# Does the trap density really fall near the conduction band?

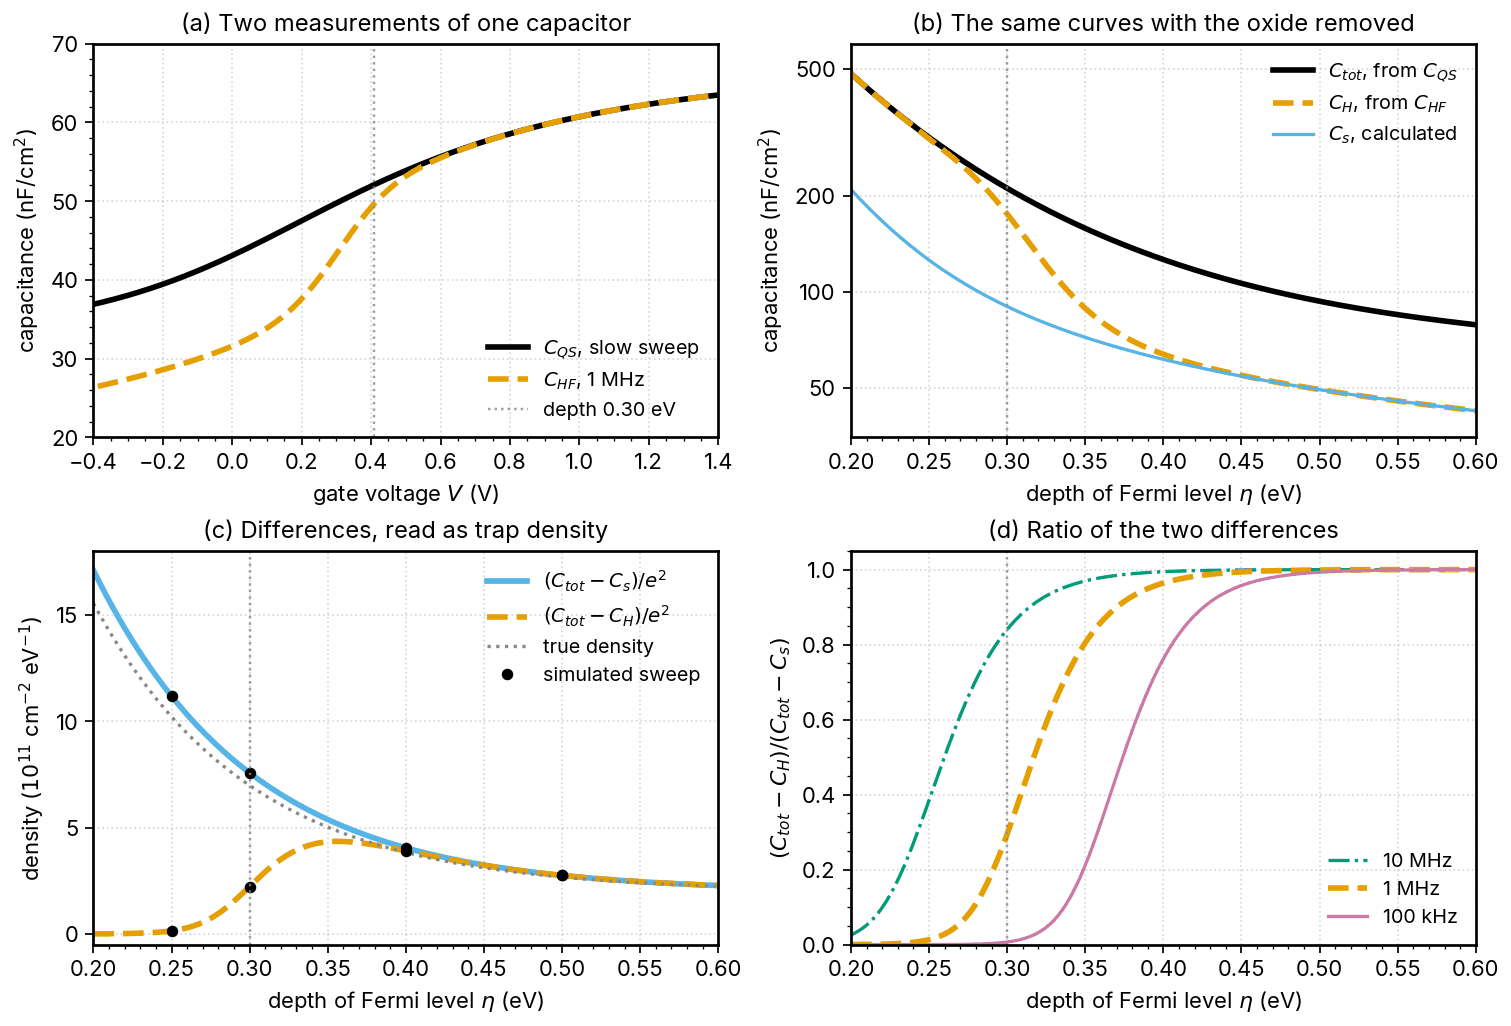

No. The orange hump in (c) isn't a peak in the trap density. Its left side falls because the shallow traps are fast enough to contribute to both measurements, so subtracting one from the other removes them.

The curves are simulated for an n-type capacitor resembling SiC/SiO₂ at 300 K, with a chosen trap density (grey dots in (c)). That density keeps rising towards the band edge, where the depth $\eta$ is zero.

Follow the dotted line at 0.30 eV in (b). The slow sweep gives $C_{tot}$, semiconductor plus traps, at about 210 nF/cm². The calculated semiconductor part, $C_s$, is about 90. The traps therefore supply about 120 nF/cm², and dividing by the elementary charge gives

$$\frac{120\times10^{-9}}{1.602\times10^{-19}}\approx7.5\times10^{11}\ \text{cm}^{-2}\,\text{eV}^{-1}.$$

This is the blue curve in (c). It lies slightly above the grey one because the method averages over a thermal range of energies.

Now subtract the orange value in (b) instead of the blue one. $C_H$, from the 1 MHz measurement, still contains most of the trap response, so only a small remainder survives. Panel (d) shows what fraction that is.

The same panel offers a test of your reading. Go up the dotted line through all three frequencies: one interface, with one set of traps, appears almost trap-free at one frequency and gives up most of its traps at another. A real density couldn't depend on the frequency of the meter.

The spacing of those curves also tells you why. Measure the sideways step between neighbours at height 0.5. Electron exchange slows as $e^{-\eta/kT}$, so a tenfold change in frequency should move the curve by about

$$kT\ln10=0.0259\times2.303\approx0.060\ \text{eV}.$$

Your ruler should come close to that. So the left flank of your hump marks how fast the traps respond, not how many there are.